Question: What does the coincidence dip of two surface plasmons measure?

Two single surface plasmons travel along two gold waveguides and enter the opposite inputs a and b of a directional coupler. Ideal detectors sit directly at the outputs c and d. In my model all of the following values are assumed:

• The coupler is lossless, with reflection probability R = 0.4 and transmission probability T = 1 − R = 0.60 at all frequencies.
• Each input guide carries one transverse mode and has length L = 5 µm. The intensity decay length is ℓ = 10 µm at all frequencies.
• At the coupler each plasmon is a Gaussian packet whose intensity has rms duration σ = 50 fs.
• The two centre angular frequencies fluctuate independently from pair to pair, each normally distributed about the same mean with standard deviation δ = 5 ps⁻¹.

I launch N = 2000 pairs per second, with a relative delay τ set before launch.

(a) What is the probability that two particles reaching the coupler leave by different ports, for bosons and for fermions?
(b) What are the plasmon coincidence rates at τ = 0, at τ = 100 fs and at large delay? What are the width and visibility of the dip?
(c) If another source gave a visibility of 0.6 with this coupler, what would that say about its plasmons?

Answer

The dip measures the overlap Tr(ρ₁ρ₂) of the two wave-packet states. Below, upper signs refer to bosons and lower signs to fermions. Plasmons, as quanta of an electromagnetic mode, are bosons.

(a) The coincidence probability

Let a†(f) create a particle in port a with normalised packet f(t), and likewise for the other ports. The symmetrisation postulate takes the form

a(f)a†(g) ∓ a†(g)a(f) = ⟨f|g⟩ ≡ s, with s = ∫ f*(t)g(t) dt.

Creation operators commute for bosons and anticommute for fermions, as do any two operators of different ports. We choose the port phases so that the unitary action of the coupler is

a†(f) → √T c†(f) + i√R d†(f),
b†(g) → i√R c†(g) + √T d†(g).

Multiplying out and using d†(f)c†(g) = ±c†(g)d†(f), the input a†(f)b†(g)|0⟩ becomes

i√(RT) [c†(f)c†(g) + d†(f)d†(g)]|0⟩ + [T c†(f)d†(g) ∓ R c†(g)d†(f)]|0⟩.

The second bracket has one particle in each output: both were transmitted or both reflected. The states c†(f)d†(g)|0⟩ and c†(g)d†(f)|0⟩ have unit norm and scalar product ⟨f|g⟩⟨g|f⟩ = |s|². The squared norm of this part is therefore

P = R² + T² ∓ 2RT|s|².

At R = 1/2 this is (1 ∓ |s|²)/2. As a check, c†(f)c†(g)|0⟩ has squared norm 1 ± |s|², so each output receives both particles with probability RT(1 ± |s|²). The three probabilities add up to (R + T)² = 1.

Now let the particles be prepared independently in mixed states ρ₁ = Σₘ pₘ|fₘ⟩⟨fₘ| and ρ₂ = Σₙ qₙ|gₙ⟩⟨gₙ|. Averaging replaces |s|² by

J = Σₘₙ pₘqₙ|⟨fₘ|gₙ⟩|² = Tr(ρ₁ρ₂),

which gives

P = R² + T² ∓ 2RT Tr(ρ₁ρ₂).

This holds for independent particles and a lossless coupler that acts alike on all packets.

(b) The plasmon dip

With ν₁ and ν₂ the detunings from the mean angular frequency, the envelopes are, up to constant phases,

f(t) = (2πσ²)^(−1/4) exp[−t²/(4σ²) − iν₁t],
g(t) = (2πσ²)^(−1/4) exp[−(t − τ)²/(4σ²) − iν₂t].

Put Δ = ν₁ − ν₂. Since t² + (t − τ)² = 2(t − τ/2)² + τ²/2, the overlap is the Fourier transform of a Gaussian, and

|s|² = exp[−τ²/(4σ²) − σ²Δ²].

The difference Δ is normally distributed with zero mean and variance 2δ². Averaging over it gives

J(τ) = J₀ exp[−τ²/(4σ²)], with J₀ = 1/√(1 + 4σ²δ²).

Here σδ = 0.050 ps × 5 ps⁻¹ = 0.25, so J₀ = 0.894.

A plasmon survives its guide with probability η = exp(−L/ℓ) = 0.607. Describe the loss by a†(f) → √η a†(f) + √(1 − η) e†(f), where e† creates an undetected excitation, and likewise for b with a separate loss mode. A coincidence requires both plasmons to survive. That term has amplitude η and unchanged packets, so the coincidence rate is

C(τ) = Nη²[R² + T² − 2RT J(τ)], with Nη² = 736 s⁻¹.

The model then gives:

τ = 0: J = 0.894, P = 0.0907, C = 66.7 s⁻¹
τ = 100 fs: J = 0.329, P = 0.362, C = 266 s⁻¹
τ → ∞: J = 0, P = 0.520, C = 383 s⁻¹

Fermions in the same states would show a peak, with P = 0.949 at τ = 0.

The dip has half its depth at τ = ±2σ√(ln 2), so its full width is 4σ√(ln 2) = 167 fs. Its visibility is

V = [C(∞) − C(0)]/C(∞) = 2RT J₀/(R² + T²) = 0.826.

The factor η² cancels, so the guide loss lowers the rates and leaves V unchanged.

The plasmon coincidence rate dips to 66.7 s⁻¹ at zero delay, while fermions in the same states show the mirror-image peak above the large-delay rate of 383 s⁻¹. Both curves give C(τ) for R = 0.4, σ = 50 fs, δ = 5 ps⁻¹ and Nη² = 736 s⁻¹. Without frequency fluctuations (δ = 0) the dip keeps its width and deepens, but it stops at Nη²(T − R)² = 29.4 s⁻¹ because the coupler is unbalanced.

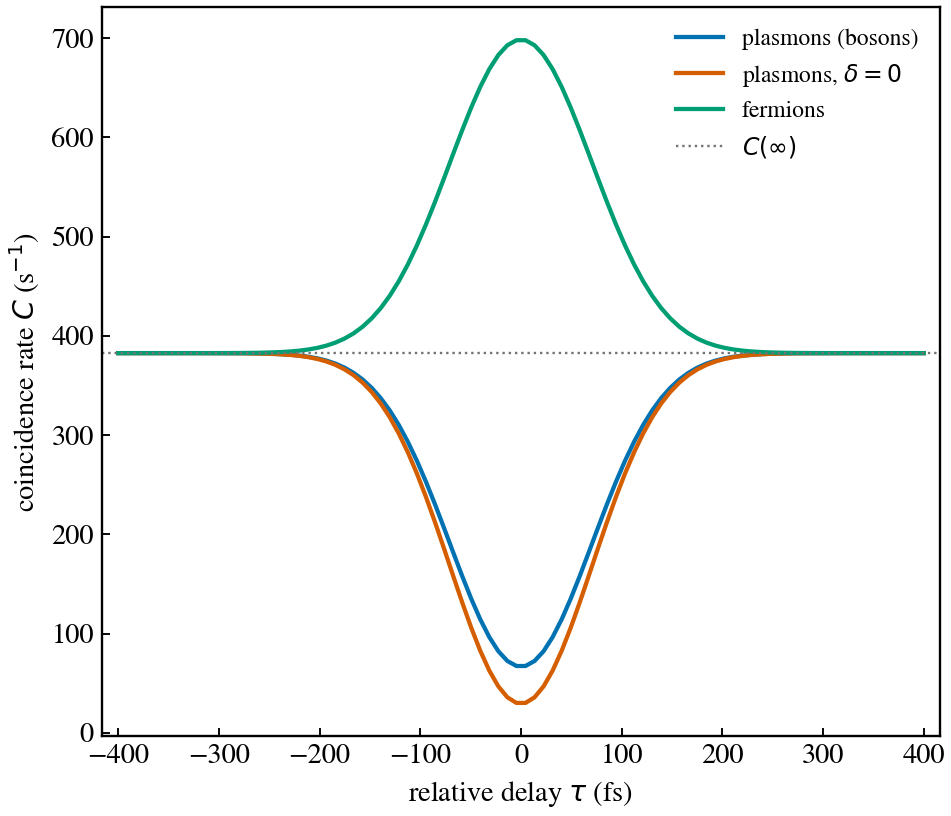

(c) Reading the overlap from the visibility

For any independent pair whose overlap vanishes at large delay, the last formula can be inverted. At zero delay,

Tr(ρ₁ρ₂) = V(R² + T²)/(2RT) = 0.6 × 0.52/0.48 = 0.65.

The sum defining J is a weighted mean of numbers no larger than 1. It equals 1 precisely when all the contributing packets coincide up to a phase, that is, when both plasmons occupy the same pure state. With this coupler that would give V = 0.923, so the second source falls short of that condition.

The visibility alone does not tell whether the two states differ or are mixed. In part (b), ρ₁ = ρ₂ at zero delay, yet the overlap is 0.894: for equal preparations the dip measures the purity Tr(ρ₁²).